# How the long-wavelength surface exchange-correlation energy responds to changes

**Question.** An aluminium wiring film is modelled as jellium with plasmon energy $\hbar\omega_p$ = 15.8 eV. Its surface exchange-correlation energy has a long-wavelength part set by plasmons. What happens to that part, in sign and in size, when the metal is heated, strained, capped with a dielectric or thinned, or when a longer wavelength is examined?

## Conventions and premises

The surface exchange-correlation energy per area, $\sigma_{xc}$, is resolved by the magnitude $k$ of a three-dimensional wavevector (the Langreth–Perdew decomposition):

$$\sigma_{xc}=\int_0^\infty d\!\left(\frac{k}{2k_F}\right)\gamma(k).$$

The wavevector has a part $\mathbf q$ parallel to the surface and a normal part $k_z$, so $k^2=q^2+k_z^2$. The Fermi wavevector is $k_F=(3\pi^2 n)^{1/3}$ and the plasma frequency is $\omega_p=\sqrt{ne^2/(\varepsilon_0 m)}$, with electron density $n$ and free-electron mass $m$.

The premises are:

- The electrons respond as a cold, local plasma, $\varepsilon(\omega)=1-\omega_p^2/\omega^2$, which is the limit $k\ll k_F$.
- The surface is a sharp step in density.
- The Coulomb interaction is instantaneous.

## The result

$$\boxed{\gamma(k)\to\frac{k_F}{4\pi}\,\hbar\left(\omega_s-\frac{\omega_p}{2}\right)k,\qquad \omega_s=\frac{\omega_p}{\sqrt2}}$$

Behind it stands an energy per parallel wavevector and per surface,

$$w=\frac{\hbar}{2}\left(\omega_s-\frac{\omega_p}{2}\right).$$

Both are positive, because $1/\sqrt2>1/2$.

## Where it comes from

**Surface mode.** A potential $e^{-q|z|}$ on both sides of the surface satisfies the boundary conditions when $\varepsilon(\omega)+1=0$. This gives $\omega_s=\omega_p/\sqrt2$.

**Energy of a mode.** Scale $e^2$ by a factor $\lambda$ at fixed density. Every mode frequency then scales as $\sqrt\lambda$, and the field energy, half of the zero-point energy, is $\hbar\omega_j\sqrt\lambda/4$. The coupling-constant integral gives

$$\int_0^1\frac{d\lambda}{\lambda}\,\frac{\hbar\omega_j\sqrt\lambda}{4}=\frac{\hbar\omega_j}{2}.$$

The exchange-correlation energy also subtracts the Coulomb self-energy of each electron. That term is the same per electron with or without a surface, so it cancels in $\sigma_{xc}$.

**Share of each Fourier component.** Let $s_j(k_z)$ be the fraction of the field energy of mode $j$ per unit $k_z$. Field energy in a component is proportional to $|\rho_{\mathbf k}|^2/k^2$. The surface mode carries a sheet of charge, whose Fourier transform does not depend on $k_z$. Normalised to one,

$$s(k_z)=\frac{q}{\pi}\,\frac{1}{q^2+k_z^2}.$$

**What the bulk modes lose.** The f-sum rule fixes $\sum_j\omega_j\langle|\rho_{\mathbf k}|^2\rangle_j$ by the number of electrons. Since $\langle|\rho_{\mathbf k}|^2\rangle_j/k^2$ is proportional to $\omega_j s_j$, the sum $\sum_j\omega_j^2s_j(k_z)$ is the same with and without the surface. The surface mode adds $\omega_s^2s=\omega_p^2s/2$, so the bulk modes, all at $\omega_p$, must lose the weight $s/2$. The same loss follows from summing the shares of the standing waves $\sin(pz)$ that form the bulk potentials in a thick film.

Each component therefore receives

$$\frac{\hbar\omega_s}{2}s-\frac{\hbar\omega_p}{2}\,\frac{s}{2}=w\,s(k_z).$$

**From $w$ to $\gamma$.** Sum over the parallel wavevectors, and use spherical coordinates with $q=k\sin\theta$:

$$\sigma_{xc}=\int\frac{d^2q}{(2\pi)^2}\int dk_z\,w\,s(k_z)
=\int dk\,\frac{k\,w}{2\pi^2}\int_0^\pi\sin^2\theta\,d\theta=\int dk\,\frac{k\,w}{4\pi}.$$

These integrals stand for the long-wavelength part of the range. Multiplying the last integrand by $2k_F$ gives the boxed result.

**Watch the variable.** If the energy is resolved by $q$ instead of $k$, the integrand is $q\,w/(2\pi)$. The corresponding coefficient is twice as large, because each $q$ then collects all values of $k_z$.

## The reference state

The given plasmon energy fixes the jellium density and everything that follows from it. The probe wavevector is chosen as $k$ = 0.5 nm⁻¹.

| Quantity | Value |
|---|---|
| $n$ | 1.81 × 10²⁹ m⁻³ |
| $k_F$ | 17.5 nm⁻¹ |
| $\hbar\omega_s$ | 11.2 eV |
| $w$ | 1.64 eV |
| $\gamma(k)$ | 2.28 eV nm⁻² |

The probe wavevector lies between $\omega_p/c$ = 0.0801 nm⁻¹ and $k_F$.

## Change 1: heat the metal

**Reasoning.** Heating expands the crystal and dilutes the electrons. Both $\omega_s$ and $\omega_p$ scale as $n^{1/2}$, so their difference shrinks and $w$ falls. In $\gamma$ there is a further factor $k_F\propto n^{1/3}$. Hence

$$w\propto n^{1/2},\qquad \gamma(k)\propto n^{5/6}\quad\text{at fixed }k.$$

For free expansion with a linear coefficient $\alpha$ and a small temperature rise $\Delta T$, the density changes by the fraction $-3\alpha\,\Delta T$. The predicted fractional changes are $-\tfrac32\alpha\,\Delta T$ for $w$ and $-\tfrac52\alpha\,\Delta T$ for $\gamma$.

**Calculation.** Take the given plasmon energy to hold at 293 K and heat by 100 K. The compiled coefficient for aluminium is 23.1 ppm/K at 293 K (Kaye and Laby Online, NPL); it is assumed constant over the rise. Recomputing $n$, $\omega_p$ and $k_F$ gives

- a change of $w$ by −0.346 %,
- a change of $\gamma(k)$ by −0.575 %.

The linear estimate for $\gamma$ is −0.578 %.

**Which number is the energy?** The factor $k_F$ in $\gamma$ comes from the integration variable $k/2k_F$. It cancels when $\gamma$ is integrated over a fixed window of $k$. The contribution of such a window to $\sigma_{xc}$ therefore follows $w$, with exponent $1/2$. Quote the exponent $5/6$ for $\gamma$ itself.

## Change 2: stretch the film in its plane

**Reasoning.** Consider a (001) film of the cubic crystal under equal in-plane strains $e$, with its top face free. Zero normal stress requires

$$2C_{12}\,e+C_{11}\,e_\perp=0,\qquad e_\perp=-\frac{2C_{12}}{C_{11}}\,e.$$

To first order the volume changes by the fraction

$$2e+e_\perp=2e\left(1-\frac{C_{12}}{C_{11}}\right).$$

Since $C_{12}<C_{11}$ here, the film thins too little to make up for the stretched area. Tension lowers $n$, and with it $w$ and $\gamma$. Compression in the plane raises them.

**Calculation.** The compiled room-temperature constants are $C_{11}$ = 106.75 GPa and $C_{12}$ = 60.41 GPa (listed by D. N. Blaschke). For a tensile strain of 0.5 %:

- the normal strain is −0.566 %,
- the volume changes by 0.431 %,
- $\gamma(k)$ changes by −0.358 %.

The first-order prediction, $-\tfrac56$ times the first-order volume change, is −0.362 %.

## Change 3: cap the metal with a dielectric

**Reasoning.** Replace the vacuum by a medium with a real, frequency-independent permittivity $\varepsilon_d$. The surface-mode condition becomes $\varepsilon(\omega)+\varepsilon_d=0$, so

$$\omega_s=\frac{\omega_p}{\sqrt{1+\varepsilon_d}}.$$

The cap screens the surface charge and lowers $\omega_s$. The bulk modes are different: at $\omega_p$ the metal has $\varepsilon=0$, the displacement field vanishes, and so does the field outside. The cap leaves their patterns and frequencies alone, and their loss stays at one half. Therefore

$$w(\varepsilon_d)=\frac{\hbar\omega_p}{2}\left(\frac{1}{\sqrt{1+\varepsilon_d}}-\frac12\right).$$

The effect is a decrease, and it can reverse the sign. The two terms balance at $\varepsilon_d=3$, whatever the density of the metal. Above that value the lost bulk zero-point energy outweighs the surface mode.

Here $w$ is an interface zero-point energy: it includes the energy of each electron in the polarisation field that it creates in the cap. The boxed formula for $\gamma$ was derived for vacuum outside, so the comparison is made for $w$.

**Calculation.** Three caps with assumed permittivities give:

| $\varepsilon_d$ | $\hbar\omega_s$ (eV) | $w$ (eV) |
|---|---|---|
| 1 (vacuum) | 11.2 | 1.64 |
| 2 | 9.12 | 0.611 |
| 4 | 7.07 | −0.417 |
| 9 | 5.00 | −1.45 |

The sign changes between the second and the third row, as predicted.

The interface zero-point energy $w$ is plotted against the permittivity $\varepsilon_d$ of the cap, with the plasmon energy held at $\hbar\omega_p$ = 15.8 eV. It falls most steeply near the vacuum value $\varepsilon_d=1$, crosses zero at $\varepsilon_d=3$ and then decreases ever more slowly.

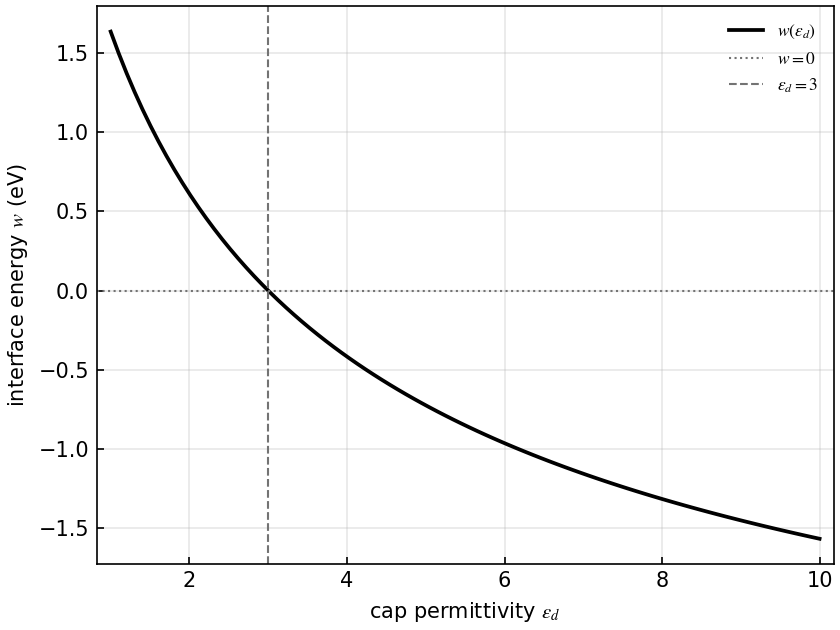

## Change 4: make the film thin

**Reasoning.** A free-standing film of thickness $L$ has two surfaces whose modes couple through the factor $e^{-qL}$. Let $\sigma_1,\sigma_2$ be the sheet charges. Each sheet is driven by its own field and by the weakened field of the other:

$$\ddot\sigma_1=-\frac{\omega_p^2}{2}\left(\sigma_1-e^{-qL}\sigma_2\right),\qquad
\ddot\sigma_2=-\frac{\omega_p^2}{2}\left(\sigma_2-e^{-qL}\sigma_1\right).$$

The frequencies are

$$\omega_\pm=\omega_p\sqrt{\frac{1\pm e^{-qL}}{2}}.$$

Because $\omega_+^2+\omega_-^2=\omega_p^2$, the f-sum rule makes the bulk modes lose a total weight of one, or one half per surface, at every thickness. Per surface,

$$w(L)=\frac{\hbar}{2}\left(\frac{\omega_++\omega_-}{2}-\frac{\omega_p}{2}\right).$$

The square root is concave, so splitting the frequencies at fixed sum of squares lowers their mean. Thinning lowers $w$. For $qL\to0$ the two frequencies tend to $\omega_p$ and zero, and $w$ vanishes. For $qL\gg1$ the expansion of the roots gives the fractional change

$$\frac{w(L)}{w(\infty)}-1\simeq-\frac{e^{-2qL}}{8}\,\frac{1/\sqrt2}{1/\sqrt2-1/2}.$$

**Calculation.** Set $q$ = 0.5 nm⁻¹ and take three assumed thicknesses:

| $L$ (nm) | $w(L)$ (eV) | Change from thick metal (%) |
|---|---|---|
| 1 | 1.34 | −18.0 |
| 2 | 1.54 | −6.04 |
| 4 | 1.62 | −0.786 |

For the thickest film the asymptotic formula gives −0.782 %.

**Sum over wavevectors.** The thickness-dependent part can be summed over all $q$ within the model, since the exponential cuts the integral off near $q\sim1/L$. With $x=qL$, the energy per area and per surface changes by

$$\Delta\sigma=-\frac{C\,\hbar\omega_p}{L^2},\qquad
C=\frac{1}{8\pi}\int_0^\infty x\,dx\left[\sqrt2-\sqrt{\frac{1+e^{-x}}{2}}-\sqrt{\frac{1-e^{-x}}{2}}\right].$$

The integral gives $C$ = 0.00195. At $L$ = 2 nm this amounts to $\Delta\sigma$ = −0.00771 eV nm⁻². Halving the thickness makes the decrease four times as large.

## Change 5: look at a longer wavelength

**Reasoning.** Halving $k$ halves $\gamma$, because the result is linear in $k$. The local-density approximation (LDA) responds differently. It treats each volume element as bulk metal, with zero-point energy $\hbar\omega_p(n)/2$ per mode and $k^2dk/(2\pi^2)$ modes per volume. Subtracting the same number of electrons in uniform metal, with $\nu=n(z)/n$, gives

$$\gamma_{\rm LDA}(k)=\frac{k_F\hbar\omega_p}{2\pi^2}\,k^2\int dz\left(\sqrt\nu-\nu\right).$$

For a sharp step the integral is zero. For a density that rises linearly over a width $d$, it is $d/6$. Halving $k$ then divides the LDA value by four, and its ratio to the plasmon result,

$$\frac{\gamma_{\rm LDA}}{\gamma}=\frac{k\,d}{3\pi\left(1/\sqrt2-1/2\right)},$$

is halved. The LDA thus misses the linear term, and its share vanishes as $k\to0$.

**Calculation.** Use an assumed ramp width $d$ = 0.2 nm in the LDA and the sharp-step limit for $\gamma$:

| Wavevector (nm⁻¹) | $\gamma$ (eV nm⁻²) | $\gamma_{\rm LDA}$ (eV nm⁻²) | Ratio |
|---|---|---|---|
| 0.5 | 2.28 | 0.117 | 0.0512 |
| 0.250 | 1.14 | 0.0292 | 0.0256 |

## Predicting the next change

Ask three questions in this order.

1. **Does the density change?** Then use $w\propto n^{1/2}$ and $\gamma\propto n^{5/6}$. The sign of $w$ does not change, because the ratio $\omega_s/\omega_p$ is fixed.
2. **Does the surface mode change relative to the bulk mode?** Then compare its frequency (for a film, the mean of $\omega_+$ and $\omega_-$) with $\omega_p/2$. A cap can carry it below that mark and reverse the sign.
3. **Does the wavevector change?** Then use $\gamma\propto k$ for a thick metal, and compare $q$ with $1/L$ for a film.